Three n⁺-p diodes differ only in the acceptor density $N_a$ of the p side. They are modelled at 250 K with band and dielectric values close to those of gallium arsenide. Their leakage current density $J$ comes almost entirely from carrier generation at midgap traps in the depletion layer, which the field speeds up by tunnelling.

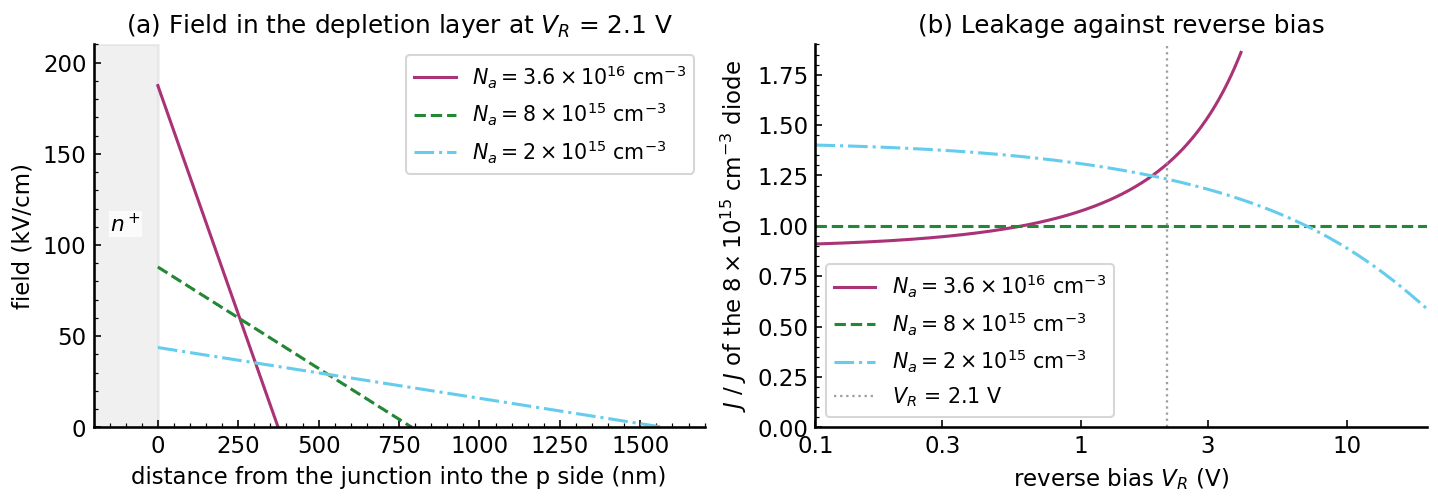

You want the lowest leakage at each of three reverse biases $V_R$: 0.3 V, 3 V and 12 V. At 12 V, only the two lighter dopings are candidates. Which sequence of diodes do you choose, and why?

**A.** Magenta, light blue, light blue: the thin layer wins until the magenta and light blue curves cross in (b), and the low field wins from there on.

**B.** Light blue, green, green: every layer widens with bias, so heavier doping is needed to keep the generating volume small.

**C.** Magenta, green, light blue: rising bias strengthens tunnelling most where the field is already high, until this outweighs the smaller volume.

**D.** Magenta, green, light blue: rising bias widens the heavily doped layers most, until they contain more traps than the lightly doped ones.

**Answer: C**

Follow the lowest curve in (b). It changes colour twice, each time at a crossing with the green dashed line.

Panel (a) shows what is being traded. At 2.1 V the magenta layer is about 375 nm wide and the green one about 790 nm, a ratio of 0.47. Read the magenta curve where it meets the dotted line in (b) and divide by 0.47: averaged over its layer, the magenta diode generates nearly three times as many carriers per unit volume as the green one. The same step for light blue, whose layer is twice as wide as the green one, gives only about 0.6. Raising the bias scales up all three fields by similar factors. But the tunnelling enhancement contains an exponential of the field squared, so the same percentage rise in field multiplies generation by more where the field is already high. Magenta therefore pays most, and green pays more than light blue.

**Why the others fail**

**A** uses the wrong crossing. Where magenta and light blue meet, they are equal to each other, but both lie about 25% above green. The middle doping is the best choice on both sides of that point.

**B** begins with the leakiest diode of the three at 0.3 V. It also ends with the wrong one: at 12 V light blue has dropped below green, despite its wider layer.

**D** has the right sequence but the wrong cause. The layer width varies as $\sqrt{(V_{bi}+V_R)/N_a}$, and the built-in voltage $V_{bi}$ is nearly the same in all three diodes. The width ratios therefore stay almost fixed: magenta to green remains close to $\sqrt{8/36}\approx 0.47$ at every bias. A nearly constant ratio cannot bend the curves in (b) or make them cross.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
